Question: Which mass belongs in λ = η/(M⟨ω²⟩) for NbC?

For a metal with one atom per cell I can write the electron-phonon coupling as λ = η/(M⟨ω²⟩), with η = N(0)⟨I²⟩. NbC has a light and a heavy atom. Which mass goes into the formula? Does the first moment of α²F still not depend on the phonon spectrum? When may I add a carbon term and a niobium term, and where does one atom take over from the other?

Answer

Both masses enter, through the first moment:

2∫ω α²F dω = η_C/m + η_Nb/M = S,   λ = S/⟨ω²⟩.

Here m is the carbon mass and M the niobium mass. At fixed electronic matrix elements, S does not depend on the force constants. At fixed matrix elements and force constants, λ does not depend on the masses. In the spring model of section 2, with no cross term between the two atomic matrix elements (η_X = 0), the atoms exchange dominance at η_Nb/η_C = M/m in S and at η_Nb/η_C = 1 in λ.

1. Conventions and the sum rule

Phonons are harmonic with ω > 0, and ω is an angular frequency. N(0) is the density of states at the Fermi level per spin and cell. Sums over k and k' are Brillouin-zone averages, and Bloch states are normalised per cell. For atom κ and direction α, let I_κα be the complex conjugate of ⟨k'|∂V/∂u_κα|k⟩, where u_κα is the amplitude of a displacement wave with q = k' − k. With orthonormal polarisation vectors e_ν,

|g_ν|² = (ħ/2ω_ν) |Σ_κα e*_κα,ν I_κα/√M_κ|²,

α²F(ω) = (1/N(0)) Σ_kk'ν |g_ν|² δ(ε_k − E_F) δ(ε_k' − E_F) δ(ħω − ħω_ν),

λ = 2∫α²F/ω dω,   ⟨ω²⟩ = ∫ω α²F dω / ∫(α²F/ω) dω.

In the first moment the factor ω cancels the 1/ω_ν in |g_ν|², and ħ cancels too. What remains is a sum over all modes at each q. Completeness, Σ_ν e_κα,ν e*_κ'β,ν = δ_κκ' δ_αβ, removes every cross term between atoms:

2∫ω α²F dω = Σ_κ η_κ/M_κ,   η_κ = N(0)⟨I_κ²⟩.

The brackets denote the double Fermi-surface average, with the three directions summed. Dividing by λ gives λ = S/⟨ω²⟩. For one atom per cell this is η/(M⟨ω²⟩).

The inverse moment behaves differently. The dynamical matrix is D = M^(−1/2) Φ M^(−1/2), with Φ the force-constant matrix and M here the diagonal matrix of masses. Since Σ_ν e_ν e_ν†/ω_ν² = D⁻¹, the mass factors cancel:

λ = (1/N(0)) Σ_kk' I†Φ⁻¹I δ(ε_k − E_F) δ(ε_k' − E_F).

Cross terms between atoms survive here, because Φ⁻¹ need not be diagonal.

2. A model with two atoms

Take the rock-salt lattice with cubic lattice constant a. Equal isotropic springs join nearest neighbours, so that each bond energy depends on the squared vector difference of the two displacements. The three Cartesian directions then decouple. With phases taken at the atomic positions, each direction has

Φ = K [[1, −γ], [−γ, 1]],   γ(q) = [cos(q_x a/2) + cos(q_y a/2) + cos(q_z a/2)]/3.

K is six times the spring constant. At Γ γ = 1, and at L γ = 0. Let all Fermi-surface scattering in the model have one value of γ, with 0 ≤ γ < 1. Define η_X as the real part of N(0)⟨I_C*·I_Nb⟩. By the Cauchy-Schwarz inequality, |η_X| ≤ √(η_C η_Nb). Inverting Φ gives

λ = (η_C + η_Nb + 2γη_X) / [K(1 − γ²)].

Dimensional analysis: K and the η's have dimension mass/time², and m and M are masses. The lattice constant enters λ only through γ, so no length is left to cancel the length² in ħ, and ħ cannot enter λ. The possible arguments are η_C/K, s = η_Nb/η_C, η_X/η_C, r = m/M and γ. The formula shows that λ is linear in the first of these at fixed ratios and that r drops out.

If both masses are multiplied by b at fixed Φ and I, every frequency falls by √b. The spectrum becomes α²F(√b ω), S falls by b, and λ stays put.

3. Small and large γ

Partial fractions separate in-phase from antiphase coupling:

λ = (η_C + η_Nb + 2η_X)/[2(1 − γ)K] + (η_C + η_Nb − 2η_X)/[2(1 + γ)K].

Small γ: λ = [η_C + η_Nb + 2γη_X + γ²(η_C + η_Nb)]/K + O(γ³). The leading correction is linear if η_X ≠ 0 and quadratic if η_X = 0.

γ → 1: the first term diverges as 1/(1 − γ) unless its numerator vanishes, and the leading correction is the constant (1/4)(η_C + η_Nb − 2η_X)/K. If I_C = −I_Nb, then η_X = −η_C = −η_Nb, and λ = 2η_C/[K(1 + γ)] stays finite.

Crossover: the two terms are equal at γ = −2η_X/(η_C + η_Nb). For η_X > 0 this lies outside the range of γ, and the in-phase term is the larger one throughout.

For η_X = 0, the values of λK/(η_C + η_Nb) are:

γ = 0.1: full 1.01, small-γ form 1.01, near-1 form 0.806
γ = 0.5 (assumed for the model of section 6): full 1.33, small-γ form 1.25, near-1 form 1.25
γ = 0.9: full 5.26, small-γ form 1.81, near-1 form 5.25

The small-γ form is 1 + γ², and the near-1 form is 1/[2(1 − γ)] + 1/4.

4. Small and large mass contrast

The masses leave λ alone but redistribute it between the branches. The squared frequencies are

ω±² = (1/2)(K/m) {1 + r ± √[(1 − r)² + 4γ²r]}.

Light carbon, r → 0:

ω₊² = (K/m)(1 + γ²r + …),
ω₋² = [K(1 − γ²)/M](1 − γ²r + …),
λ₊ = [η_C − 2r(γ²η_C + γη_X)]/K + O(r²).

The rest, λ₋ = λ − λ₊, tends to (γ²η_C + 2γη_X + η_Nb)/[K(1 − γ²)]. It contains η_C because the carbon atom follows the slow niobium motion with amplitude γ.

This settles the question of separate terms. Giving carbon the upper limiting frequency and niobium the lower one yields

λ_sep = η_C/K + η_Nb/[K(1 − γ²)],

which misses (γ²η_C + 2γη_X)/[K(1 − γ²)]. The separate sum therefore becomes correct as γ → 0.

Nearly equal masses, 1 − r → 0 at fixed γ > 0:

λ₊ = (η_C + η_Nb − 2η_X)/[2(1 + γ)K] + (1 − r)(η_C − η_Nb)/(4γK) + …

At r = 1 the branches are the antiphase and in-phase motions of section 3.

Crossover: the two terms under the square root are equal when 1 − r = 2γ√r, that is, at r* = [√(1 + γ²) − γ]². Below r* mass contrast sets the larger part of the splitting, and above r* the spring coupling does.

5. Small and large η_Nb/η_C

Set η_X = 0. Then

⟨ω²⟩ = [K(1 − γ²)/m] (1 + rs)/(1 + s).

Small s: ⟨ω²⟩ = [K(1 − γ²)/m] [1 − (1 − r)s + …].

Large s: ⟨ω²⟩ = [K(1 − γ²)/M] [1 + (M/m − 1)/s + …].

There are two atomic crossovers:

• The η_C and η_Nb contributions to λ are equal at s = 1.
• Their contributions to S are equal at s = M/m.

For 1 < s < M/m, niobium supplies more of λ while carbon supplies more of the first moment. If 1 ≪ s ≪ M/m, then ⟨ω²⟩ ≈ K(1 − γ²)/(ms), which contains the carbon mass although λ comes mostly from η_Nb.

Niobium's share of λ passes one half at s = 1, but its share of S does so only at s = M/m. Both shares are plotted against s, with η_X = 0 and the mass ratio of NbC, M/m = 7.74, held fixed. Between the two crossings lies the window in which niobium dominates λ and carbon dominates S.

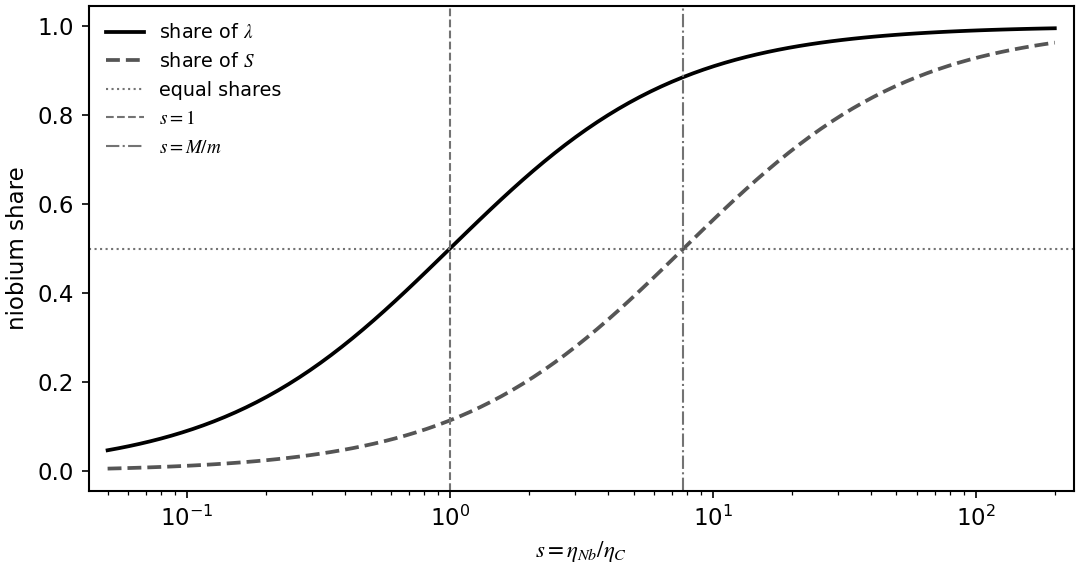

The branches have their own crossover. For r → 0, λ₊ = λ₋ at s = 1 − 2γ², provided γ² < 1/2. Above that s, the lower branch contributes more.

The mass sensitivity at fixed K, M and η's is

∂ln⟨ω²⟩/∂ln m = −1/(1 + rs),   ∂λ/∂m = 0.

It runs from −1 at small s to 0 at large s, and it passes −1/2 at s = M/m.

6. Numbers for NbC

The masses are m = 12.011 amu and M = 92.906 amu, so M/m = 7.74. The compiled zone-centre optical wavenumber is 557.052 cm⁻¹ (Savrasov 1996). Converting with ω = 2πc × wavenumber and setting γ = 1 in ω₊² gives

K = ω_TO² mM/(m + M) = 12.1 eV/Å².

The electronic inputs are assumed parameters of the model: η_C = 3 eV/Å², η_Nb = 5 eV/Å², η_X = 0 and γ = 0.5. The values that follow belong to this model.

• First moment: S = 2.93 × 10²⁷ s⁻², of which carbon supplies 82.3 %.
• Coupling: λ = 0.879, of which the η_C contribution is 37.5 %.
• Mean frequency: ħ√⟨ω²⟩ = 38.0 meV.
• Branches: λ₊ = 0.232 and λ₋ = 0.647. The first-order formula for small r gives λ₊ = 0.231.
• Separate sum: λ_sep = 0.796, short of the full λ by 0.0824.
• Mass sensitivity: ∂ln⟨ω²⟩/∂ln m = −0.823.

The ratio s = 1.67 lies between 1 and M/m, so this model sits in the window where the atoms divide the roles. The upper branch carries 79.8 % of S, while the lower branch carries 73.6 % of λ.

The mass ratio r = 0.129 lies below r* = 0.382. In fact, reaching the mass-contrast crossover at this r would take γ = 1.21, which is above 1. Mass contrast thus sets the larger part of the splitting for every allowed γ.

Correlation between the two atomic matrix elements matters for λ but not for S. With an assumed η_X = +1 eV/Å², λ becomes 0.989. With the opposite sign it becomes 0.769, and the in-phase and antiphase terms would then cross at γ = 0.250. In all three cases S is the same, so ⟨ω²⟩ changes as 1/λ.

So use η_C/m + η_Nb/M in the numerator, together with the ⟨ω²⟩ of the whole α²F. In the model, a split that uses the limiting branch frequencies of section 4 becomes correct as γ → 0.